# Doping exponent of electron-assisted halogen etching

Halogen atoms etch an n-type semiconductor of donor density $N_D$ by way of an adsorbed anion. Let $S$ be the number of anions per unit area, $n_s$ the electron density at the surface, and $u$ the upward band bending in units of $k_BT$. The relations

$$S=Kn_s,\qquad n_s=N_De^{-u},\qquad u=\frac{q^2S^2}{2\varepsilon N_Dk_BT}\tag{1}$$

give a rate proportional to $S$ the local doping exponent

$$m\equiv\left(\frac{\partial\ln S}{\partial\ln N_D}\right)_{K,T}=\frac{1+u}{1+2u}.\tag{2}$$

Units are SI, $q>0$ is the elementary charge, $\varepsilon$ the static permittivity of the solid, $k_B$ Boltzmann's constant and $T$ the temperature. The coefficient $K$ is a length.

### 1. At the outset: the premises

- **Charges.** The solid fills $x>0$ at uniform temperature. Its donors are uniform, fully ionized and treated as a continuous charge. The anions form a uniform sheet at $x=0$, and there is no other surface charge. The field on the gas side is zero, so sheet and solid together are neutral.
- **Carriers.** The electrons are nondegenerate and move by drift and diffusion. Holes are left out of the charge density.
- **Adsorption.** Atoms adsorb at a rate $J$ per unit area, with no blocking of sites. The neutral adsorbed atoms have areal density $S_0$ and desorb at the rate $k_dS_0$.
- **Charge transfer.** Neutral atoms capture conduction electrons at the rate $c\,n_sS_0$. Anions emit them back at the rate $k_eS$.
- **Reaction.** Anions react at the rate $k_rS$. Each reaction binds the halogen in a neutral silicon halide, returns the electron to the conduction band at the surface, and removes on average $\nu$ silicon atoms. No other etching channel is included.
- **Steady state.** All densities are stationary, and the recession of the surface is left out of the transport. The quantities $J$, $k_d$, $c$, $k_r$ and $\nu$ are independent of doping and of the surface field.

Two approximations are added where they enter: a small consumption of the adsorbed supply (comment 2) and a fully depleted layer (comment 5).

### 2. At $S=Kn_s$: two balances are needed

The neutral atoms and the anions each obey a balance:

$$0=J-k_dS_0-c\,n_sS_0+k_eS,\qquad 0=c\,n_sS_0-(k_e+k_r)S.$$

The second gives $S=c\,n_sS_0/(k_e+k_r)$. This is linear in $n_s$ if $S_0$ stays fixed, so $S_0$ has to be found as well. Adding the two balances cancels the charge-transfer terms and leaves $J=k_dS_0+k_rS$. With $\eta=k_rS/J$, the fraction of adsorbed atoms that react, this reads $S_0=(1-\eta)J/k_d$. Substitution gives

$$S=K(1-\eta)\,n_s,\qquad K=\frac{cJ}{k_d(k_e+k_r)}.\tag{3}$$

We take $\eta\ll1$, so that desorption fixes the neutral population, and (3) becomes the first relation of (1). The number of silicon atoms removed per unit area and time is

$$R=\nu k_rS.$$

Since $\nu k_r$ is independent of doping, $R$ and $S$ have the same doping exponent.

### 3. At “fixed $K$”: why the bending stays out of $K$

The emission coefficient $k_e$ is the one factor in $K$ whose independence of doping is not a premise. It follows from detailed balance. Let $E_a$ be the anion's electron level, $E_F$ the Fermi level, $E_c(0)$ the conduction band edge at the surface, $N_C$ the effective density of states of that band, and $g$ the statistical weight of the anion divided by that of the neutral atom. In equilibrium, with the reaction switched off,

$$\frac{S}{S_0}=g\,e^{(E_F-E_a)/k_BT},\qquad n_s=N_C\,e^{[E_F-E_c(0)]/k_BT}.$$

Equating capture and emission eliminates the Fermi level:

$$k_e=\frac{c\,n_sS_0}{S}=\frac{cN_C}{g}\,e^{-[E_c(0)-E_a]/k_BT}.$$

The level and the band edge both sit at $x=0$, so an electrostatic potential shifts them equally and leaves their difference unchanged. We keep this $k_e$ when the reaction runs. Then $K$ contains neither $N_D$ nor $u$, and the bending enters the kinetics once, through $n_s$. Holding $K$ and $T$ fixed means comparing differently doped samples at the same adsorption flux and temperature.

### 4. At $n_s=N_De^{-u}$: a Boltzmann factor at a reacting surface

Let $\phi(x)$ be the electrostatic potential, zero deep in the solid, and define $\psi=-q\phi/k_BT$. The potential energy of an electron is $k_BT\psi$, and the band bending is $u=\psi(0)$. With the Einstein relation between mobility and diffusion coefficient $D$, the electron flux along $x$ is

$$j_n=-D\,(n'+n\psi'),$$

where a prime denotes $d/dx$. The surface takes up electrons at the rate $c\,n_sS_0$ and returns them at the rate $(k_e+k_r)S$. These rates are equal by the anion balance, so $j_n=0$ at the surface. In the steady state, with no sources in the solid, $j_n$ is then zero at every depth.

It follows that $(ne^{\psi})'=0$. The neutral bulk has $n=N_D$ and $\psi=0$, which fixes the constant:

$$n(x)=N_De^{-\psi(x)}.$$

At $x=0$ this is the second relation of (1). It holds during etching because the reaction gives back each electron that it uses.

### 5. At $u\propto S^2/N_D$: the sign and the factor 2

The charge density in the solid is $\rho=q(N_D-n)$. Poisson's equation $\phi''=-\rho/\varepsilon$ becomes

$$\psi''=\frac{1-e^{-\psi}}{L^2},\qquad L^2=\frac{\varepsilon k_BT}{q^2N_D},\tag{4}$$

where $L$ is the Debye length. The sheet carries the charge $-qS$ per unit area, so neutrality requires $\int_0^\infty\rho\,dx=qS$. Integrating (4) over the solid, with zero field in the bulk, gives

$$\psi'(0)=-\frac{S}{N_DL^2}.\tag{5}$$

Thus $\psi$ falls from the surface toward its bulk value of zero: the bands bend upward, and the anions repel the electrons from which they form.

The depletion approximation replaces $1-e^{-\psi}$ by 1 in a layer $0<x<w$ and by 0 beyond it. Its premise is $u\gg1$. With $\psi(w)=\psi'(w)=0$, two integrations give

$$\psi(x)=\frac{(w-x)^2}{2L^2}.$$

Condition (5) now reads $S=N_Dw$: each anion is balanced by one uncovered donor. At the surface,

$$u=\frac{w^2}{2L^2}=\frac{q^2S^2}{2\varepsilon N_Dk_BT},$$

which is the third relation of (1). The factor 2 arises because the field falls linearly across the layer, so its mean is half its surface value.

### 6. At the three relations together: there is one solution

The first two relations of (1) give $w=S/N_D=Ke^{-u}$, and the third gives $w^2=2uL^2$. Eliminating $w$ leaves

$$2u\,e^{2u}=z,\qquad z=\frac{K^2}{L^2}=\frac{N_D}{N_*},\qquad N_*=\frac{\varepsilon k_BT}{q^2K^2}.\tag{6}$$

The left side rises strictly from zero to infinity as $u$ does, so each doping has one positive root. Lambert's function $W$, defined on its principal branch by $W(z)e^{W(z)}=z$, expresses it in closed form:

$$u=\tfrac12W(z),\qquad S=N_DL\sqrt{2u}=KN_*\sqrt{z\,W(z)}.\tag{7}$$

The bending is therefore set by the single ratio $K/L$. At fixed $K$ and $T$ it increases with doping. Weak bending belongs to $N_D\ll N_*$, and strong bending to $\ln(N_D/N_*)\gg1$.

### 7. At the derivative: $u$ moves with both $S$ and $N_D$

Take logarithms of the relations (1), and differentiate at fixed $K$ and $T$:

$$d\ln S=d\ln N_D-du,\qquad du=u\,(2\,d\ln S-d\ln N_D).$$

The second equation holds two opposing changes. More anions deepen the bending, while more donors screen a given sheet within a thinner layer and reduce it. Inserting the second equation into the first and collecting terms gives

$$(1+2u)\,d\ln S=(1+u)\,d\ln N_D,$$

which is (2). In the numerator, the 1 comes from the larger bulk electron density and the $u$ from the better screening. In the denominator, the $2u$ comes from the repulsion of electrons by the anions already present. The net change of the bending is

$$\frac{du}{d\ln N_D}=1-m=\frac{u}{1+2u},$$

which is positive, as comment 6 requires.

### 8. At “from 1 toward 1/2”: the approach is logarithmic

Equation (2) can be rearranged as

$$m=\frac12+\frac{1}{2(1+2u)},\qquad \frac{dm}{du}=-\frac{1}{(1+2u)^2}.$$

The exponent thus decreases strictly, from 1 at $u=0$ toward 1/2 as $u\to\infty$. It passes the midpoint 3/4 at $u=1/2$, where (6) gives $N_D=eN_*$.

At the weak end $e^{-u}\to1$, and $S\to KN_D$ follows the bulk electron density. At the strong end the identity $W=\ln z-\ln W$ gives $W/\ln z\to1$, so that, to leading order,

$$S\simeq KN_*\sqrt{z\ln z},\qquad m-\frac12\simeq\frac{1}{2\ln z}.$$

The square root is that of the depletion charge at a given bending, $S\propto\sqrt{N_Du}$. The excess over 1/2 comes from the growth of $u$ with doping. Because $S/\sqrt{N_D}$ grows without bound in (7), the rate does not settle on a constant multiple of $\sqrt{N_D}$, although its exponent tends to 1/2.

### 9. At “local”: what two samples give

For donor densities $N_1<N_2$ with rates $R_1$ and $R_2$, define the two-point exponent as the slope of the chord on logarithmic axes. Integrating the definition of $m$ shows that it is an average:

$$\bar m=\frac{\ln(R_2/R_1)}{\ln(N_2/N_1)}=\frac{1}{\ln(N_2/N_1)}\int_{\ln N_1}^{\ln N_2}m\;d\ln N_D.$$

Since $m$ decreases with doping, $m(N_2)<\bar m<m(N_1)$. With $S\propto\sqrt{N_Du}$ from (7), the average has the closed form

$$\bar m=\frac12+\frac{\ln(u_2/u_1)}{2\ln(N_2/N_1)}.\tag{8}$$

Extrapolating to higher doping with the local exponent of the first sample therefore overestimates the rate.

### 10. At “weak bending”: the limit 1 needs its own proof

Equation (2) rests on the depletion approximation, whose premise $u\gg1$ excludes the weak end. To cover that end, keep the electron term in (4), and write $v=\psi(0)$ for the bending so obtained. Multiply (4) by $\psi'$ and integrate from the bulk, where $\psi$ and $\psi'$ vanish:

$$\tfrac12L^2\psi'^2=F(\psi),\qquad F(\psi)=\psi-1+e^{-\psi}.$$

Condition (5) and the kinetic relation $S=KN_De^{-v}$ then give

$$S=N_DL\sqrt{2F(v)},\qquad 2F(v)\,e^{2v}=z.\tag{9}$$

The left side of the second equation rises strictly from zero to infinity, so the root is again unique. Because $N_DL\propto\sqrt{N_D}$, the differentials at fixed $K$ and $T$ are

$$2\,d\ln S=d\ln N_D+\frac{F_v}{F}\,dv,\qquad dv=d\ln N_D-d\ln S,$$

with $F_v=dF/dv=1-e^{-v}$. Eliminating $dv$ yields the exponent $(F+F_v)/(2F+F_v)$. The identity $F+F_v=v$ reduces this Poisson–Boltzmann exponent to

$$m_{\rm PB}=\frac{v}{v+F(v)}=\frac{v}{2v-1+e^{-v}}.\tag{10}$$

The function $F$ is convex with $F(0)=0$, so $F/v$ increases with $v$, and it runs from 0 to 1. Hence $m_{\rm PB}$ also falls strictly from 1 toward 1/2. Both end values and the monotonic fall hold without the depletion approximation.

The approach to 1 differs. For small $z$, equation (6) gives $u\simeq z/2$ and $1-m\simeq z/2$. In (9), $F\simeq v^2/2$ gives $v\simeq\sqrt z$ and $1-m_{\rm PB}\simeq\sqrt z/2$. At weak bending the departure from 1 is therefore to be taken from (10).

At strong bending, drop $e^{-v}$ from $F$ and set $\tilde u=v-1$. Then (9) gives $\tilde u=q^2S^2/(2\varepsilon N_Dk_BT)$, the kinetic relation becomes $S=(K/e)N_De^{-\tilde u}$, and (10) becomes $(1+\tilde u)/(1+2\tilde u)$. Equations (1) and (2) are recovered with $K$ replaced by $K/e$.

### 11. At “fixed flux”: the reaction order is tied to $m$

Both (7) and (9) have the form $S=N_DL\,f(z)$. At fixed temperature $N_DL\propto\sqrt{N_D}$ and $z\propto K^2N_D$. Writing $\lambda=d\ln f/d\ln z$, the doping exponent is $1/2+\lambda$, and the exponent with respect to $K$ is $2\lambda$. Since $K\propto J$ by (3), the order of the etch rate in the adsorption flux is

$$\left(\frac{\partial\ln R}{\partial\ln J}\right)_{N_D,T}=2m-1.\tag{11}$$

In the depletion approximation this equals $1/(1+2u)$; with the electron term kept it is $2m_{\rm PB}-1$. A doping exponent near 1 thus goes with a rate of nearly first order in the flux. An exponent near 1/2 goes with a rate of nearly zero order, although no sites are blocked: added atoms raise the barrier and lower $n_s$.

### 12. At the range of validity: supply and holes

**Supply.** Keep the factor $1-\eta$ in (3). Because $\eta\propto S$ at fixed $J$, the first differential of comment 7 gains the term $-[\eta/(1-\eta)]\,d\ln S$ on its right side. The same elimination gives

$$m_\eta=\frac{1+u}{2u+1/(1-\eta)}.\tag{12}$$

This reduces to (2) for $\eta\ll1$. It lies below 1/2 when $\eta>1/2$, so the lower bound of 1/2 depends on the premise about the supply.

**Holes.** Admit holes in equilibrium with the electrons. The bulk densities $n_b$ and $p_b$ obey $n_b-p_b=N_D$ and $n_bp_b=n_i^2$. The intrinsic density follows from $n_i^2=N_CN_Ve^{-E_g/k_BT}$, with band gap $E_g$ and valence-band density of states $N_V$. The charge density becomes

$$\rho=q\left[n_b(1-e^{-\psi})+p_b(e^{\psi}-1)\right],$$

and the integration of comment 10 gives

$$S^2=\frac{2\varepsilon k_BT}{q^2}\left[n_bF(v)+p_b(e^v-1-v)\right].$$

For $N_D\gg n_i$ we have $n_b\simeq N_D$, and the ratio of the hole term to the term retained is

$$h=\frac{n_i^2}{N_D^2}\,\frac{e^v-1-v}{F(v)}.\tag{13}$$

Leaving out the holes requires $h\ll1$. Since $h$ grows without bound as $v\to\infty$, this limits the bending at a given doping. Together with the premises of comment 1, equation (10) needs $\eta\ll1$, $h\ll1$ and $n_i\ll N_D\ll N_C$. Equation (2) needs $u\gg1$ in addition.

### 13. In numbers: Cl atoms on n-type silicon

Take $N_D$ = 10¹⁶ cm⁻³ and $T$ = 350 K. The compiled values for silicon are a static dielectric constant of 11.7 (Ioffe Institute) and a band gap of 1.12 eV (listed by Wing, 2021). Both are room-temperature values, and we assume that they hold at $T$. The remaining parameters are assumed, so the results below belong to the model.

| Assumed parameter | Value |
|---|---|
| Adsorption flux $J$ | 10¹⁸ cm⁻² s⁻¹ |
| Desorption coefficient $k_d$ | 10⁶ s⁻¹ |
| Capture coefficient $c$ | 10⁻⁸ cm³ s⁻¹ |
| Emission coefficient $k_e$ | 5 × 10⁶ s⁻¹ |
| Reaction coefficient $k_r$ | 100 s⁻¹ |
| Yield $\nu$, for SiCl₄ as product | 0.25 |
| Densities of states $N_C=N_V$ | 3 × 10¹⁹ cm⁻³ |

Equations (3) and (4) give $K$ = 2.00 × 10⁴ nm and $L$ = 44.2 nm, so $z$ = 2.05 × 10⁵. By (7) the bending is $u$ = 4.97, or 0.150 eV. The depleted layer is 139 nm thick, and the surface electron density is 6.96 × 10¹³ cm⁻³. The anion density is $S$ = 1.39 × 10¹¹ cm⁻², and the removal rate is 3.48 × 10¹² silicon atoms per cm² and second. The local doping exponent (2) is

**$m$ = 0.546.**

By (11) the order in the chlorine flux is 0.091. A tenfold increase in doping multiplies the rate by 3.48. The two-point exponent (8) over that decade is 0.542, between the starting value and the local exponent 0.538 at the higher doping.

With the electron term kept, (9) gives $v$ = 5.07 and an anion density lower by 9.4 percent. Equation (10) gives $m_{\rm PB}$ = 0.554. The premises on supply and carriers are met: $\eta$ = 1.4 × 10⁻⁵, $h$ = 2.5 × 10⁻⁸, $n_i/N_D$ = 2.6 × 10⁻⁵ and $N_D/N_C$ = 3.3 × 10⁻⁴.

For this $K$ the scale $N_*$ = 4.9 × 10¹⁰ cm⁻³ lies below $n_i$ = 2.6 × 10¹¹ cm⁻³, so lowering the doping cannot reach weak bending within the premises. Lowering the flux at the given doping does reach it, since $z\propto J^2$. At any flux, $S<KN_D$ bounds $\eta$ by $k_rKN_D/J$ = 0.0020, and $h$ is smaller at each of the lower fluxes listed than at the full one.

| $J$ (cm⁻² s⁻¹) | $u$ | $m$ from (2) | $v$ | $m_{\rm PB}$ from (10) |
|---|---|---|---|---|
| 1.0 × 10¹⁴ | 0.00102 | 0.999 | 0.0437 | 0.979 |
| 1.0 × 10¹⁵ | 0.0863 | 0.926 | 0.340 | 0.868 |
| 1.0 × 10¹⁶ | 1.11 | 0.655 | 1.39 | 0.685 |
| 1.0 × 10¹⁸ | 4.97 | 0.546 | 5.07 | 0.554 |

The depletion formula lies above the Poisson–Boltzmann exponent in the first two rows and below it in the last two. Both exponents fall from near 1 toward 1/2 as the anion sheet bends the bands, and at the full flux they differ by 0.009.

The local doping exponent from (2) and from (10) is plotted against the flux $J$ at $N_D$ = 10¹⁶ cm⁻³ and $T$ = 350 K, with the other parameters as above. Most of the fall occurs within a decade on either side of $J$ = 2.2 × 10¹⁵ cm⁻² s⁻¹, where $z=1$. At weak bending the depletion formula stays too close to 1, while at strong bending the two curves run together and approach 1/2 only logarithmically.

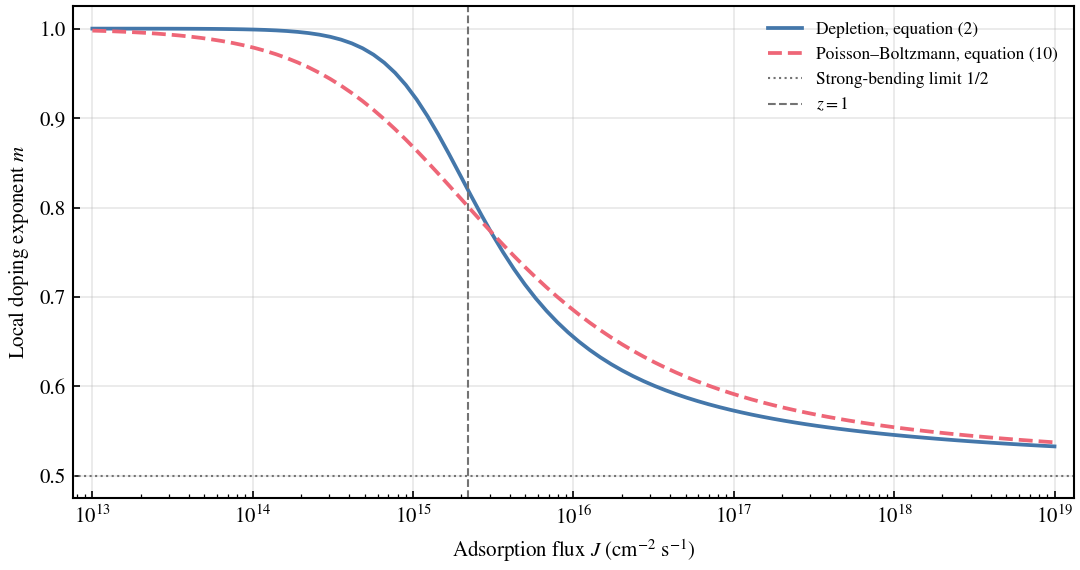

